# Leakage through uniformly spread traps in an 8 nm tunnel oxide: how large, and which traps carry it?

**Question**

I am modelling charge loss from a floating gate through a stressed tunnel oxide. An electron tunnels from the floating gate into a trap at depth $x$ and then from the trap to the channel. The two legs see different averaged barriers, so their decay constants $k_1$ and $k_2$ differ.

The conditions are:

- oxide thickness $d$ = 8 nm
- retention voltage across the oxide $V$ = 1.6 V, with the floating gate negative
- tolerated charge loss $n$ = 10¹¹ electrons per cm²

The model parameters are all assumed:

- barrier at the floating gate, measured from the energy of the tunnelling electron: $\phi_0$ = 3 eV
- tunnelling mass: 0.5 times the free-electron mass $m_e$
- rate prefactor $v$ = 10¹³ s⁻¹, the same for both legs
- density of traps $N$ = 10¹⁷ cm⁻³, uniform in depth, counting traps with a level at the energy of the tunnelling electron

What is the leakage current density? Which depth is the most effective for a trap, and how much of the current comes from outside a band of ±0.5 nm around the depth where the two rates are equal? How long does the tolerated loss take if the current keeps its initial value?

---

**Answer**

The plan is to find the current through one trap, integrate over depth, and then put in the numbers. I take $q>0$ as the elementary charge, $J$ as the magnitude of the current density, and $x=0$ at the floating gate.

## 1. Current through one trap

Let each trap hold at most one electron and act independently of the others. At the tunnelling energy, let the states in the floating gate be full and those in the channel empty. Then electrons enter from the gate and leave to the channel, with rates

$$c(x)=v\,e^{-2k_1x},\qquad e(x)=v\,e^{-2k_2(d-x)} .$$

If $f$ is the probability that the trap is filled, the steady state requires $c(1-f)=ef$, so $f=c/(c+e)$. The number of electrons passed per unit time is

$$r(x)=e f=\frac{ce}{c+e}=\frac{v}{e^{2k_1x}+e^{2k_2(d-x)}} .$$

The slower leg limits the flow: a trap near the gate fills quickly but empties slowly, and a trap near the channel does the reverse.

## 2. Sum over the film

The two rates are equal where $k_1x=k_2(d-x)$, that is, at

$$x_0=\frac{k_2d}{k_1+k_2}.$$

Write $x=x_0+u$. Both exponents then contain the same constant, which factors out:

$$r=\frac{v\,e^{-G}}{e^{2k_1u}+e^{-2k_2u}},\qquad G=\frac{2k_1k_2d}{k_1+k_2}.$$

The current density is $J=qN\int_0^d r\,dx$. For a thick film, extend the integral over all $u$; section 5 bounds the error. With $t=2(k_1+k_2)u$ and $a=k_2/(k_1+k_2)$,

$$\int_{-\infty}^{\infty}\frac{du}{e^{2k_1u}+e^{-2k_2u}}
=\frac{1}{2(k_1+k_2)}\int_{-\infty}^{\infty}\frac{e^{at}}{1+e^{t}}\,dt .$$

Setting $z=e^t$ turns the last integral into a beta function. Since $0<a<1$, Euler's reflection formula gives

$$\int_0^\infty\frac{z^{a-1}}{1+z}\,dz=\Gamma(a)\Gamma(1-a)=\frac{\pi}{\sin\pi a}.$$

Therefore

$$\boxed{J=qNv\,w\,e^{-G},\qquad w=\frac{\pi}{2(k_1+k_2)\sin\!\left(\dfrac{\pi k_2}{k_1+k_2}\right)}}$$

The length $w$ is an effective thickness: $Nw$ traps per unit area, each passing $ve^{-G}$ electrons per unit time, would give the same current.

Two checks follow directly. For $k_1=k_2=k$, the result becomes $J=\pi qNv\,e^{-kd}/(4k)$. Exchanging $k_1$ and $k_2$ leaves $J$ unchanged, as it must, because that exchange mirrors the uniform film.

## 3. The most effective depth

The current per trap peaks where the denominator $e^{2k_1u}+e^{-2k_2u}$ is smallest. Its derivative vanishes when

$$k_1e^{2k_1u}=k_2e^{-2k_2u},$$

so the best depth is

$$\boxed{x_{\rm best}=\frac{k_2d}{k_1+k_2}+\frac{\ln(k_2/k_1)}{2(k_1+k_2)}}$$

The denominator is a sum of two convex functions, so this is its minimum. The best depth coincides with the equal-rate depth $x_0$ when $k_1=k_2$. For unequal constants, it pays to move a little towards the side that shortens the leg with the larger decay constant.

## 4. Numbers

**Averaged barriers.** With a uniform field, the barrier seen by the electron is $\phi_0-qVx/d$. I use its mean over the first half of the oxide for the capture leg and its mean over the second half for the emission leg. These two values are then kept for all trap depths:

$$\phi_1=\phi_0-\tfrac14qV,\qquad \phi_2=\phi_0-\tfrac34qV .$$

This gives $\phi_1$ = 2.60 eV and $\phi_2$ = 1.80 eV.

**Decay constants.** With $m$ the tunnelling mass, $k_i=\sqrt{2m\phi_i}/\hbar$ gives

- $k_1$ = 5.84 nm⁻¹
- $k_2$ = 4.86 nm⁻¹

**Depths.** The equal-rate depth is $x_0$ = 3.633 nm, and the most effective depth is $x_{\rm best}$ = 3.625 nm. The shift is towards the floating gate because $k_2<k_1$.

**Current.** The factors are

| Quantity | Value |
|---|---|
| $G$ | 42.4 |
| $ve^{-G}$ | 3.68 × 10⁻⁶ s⁻¹ |
| $w$ | 0.148 nm |
| $Nw$ | 1.48 × 10⁹ cm⁻² |

The product $Nw\,ve^{-G}$ is a flow of 5460 electrons per cm² and second. Multiplying by $q$ gives

**$J$ = 8.74 × 10⁻¹⁶ A/cm².**

**Time.** With the current held at this initial value,

$$t=\frac{qn}{J},$$

which gives **$t$ = 1.83 × 10⁷ s**.

## 5. Is the film thick enough, and where does the current flow?

Both questions need the part of the integral outside an interval $-\delta_1<u<\delta_2$. On the left, drop the first term of the denominator; on the right, drop the second. Each step makes the integrand larger, so the outside share of the full integral obeys

$$S<\frac1w\left(\frac{e^{-2k_2\delta_1}}{2k_2}+\frac{e^{-2k_1\delta_2}}{2k_1}\right).$$

**Film edges.** Here $\delta_1=x_0$ and $\delta_2=d-x_0$. The bound is 3.2 × 10⁻¹⁶, so extending the integral beyond the oxide does not affect the printed digits of $J$.

**The central band.** With $\delta_1=\delta_2$ = 0.5 nm, the bound is 0.71 percent. Nearly all the model current therefore passes through traps in this band around $x_0$, although the traps fill the whole oxide uniformly.

The trap depth $x$ is varied here through the central part of the oxide, and the current per trap is plotted relative to its value at $x_0$, with $d$ = 8 nm, $V$ = 1.6 V, $\phi_0$ = 3 eV and a tunnelling mass of 0.5 $m_e$ held fixed. The curve is a narrow peak close to $x_0$ that has fallen almost to zero at the marked band edges, $x_0\pm$ 0.5 nm.

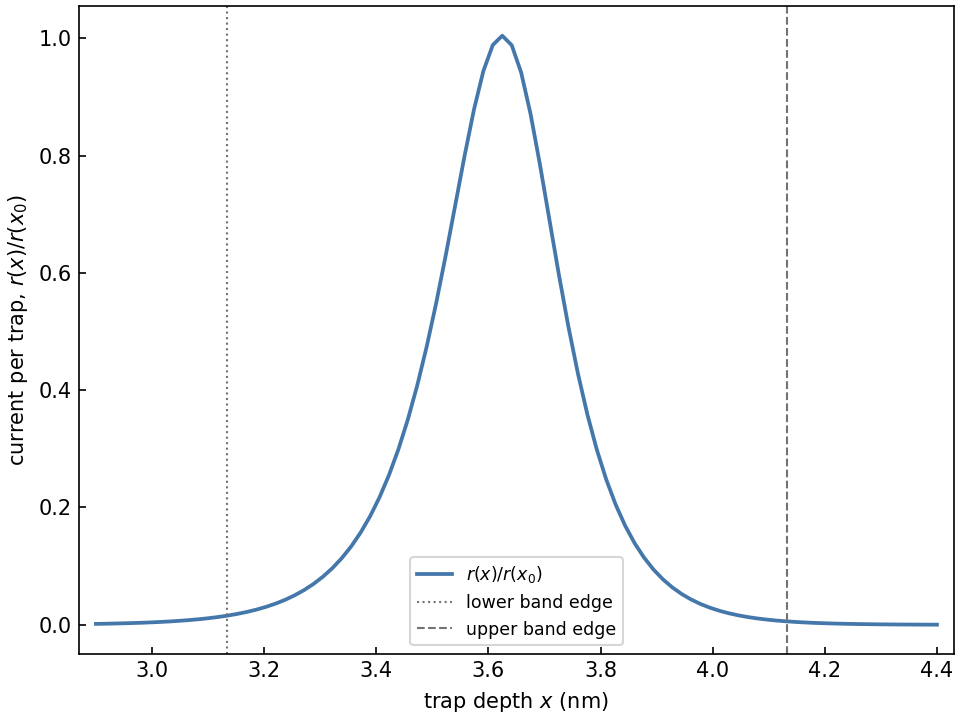

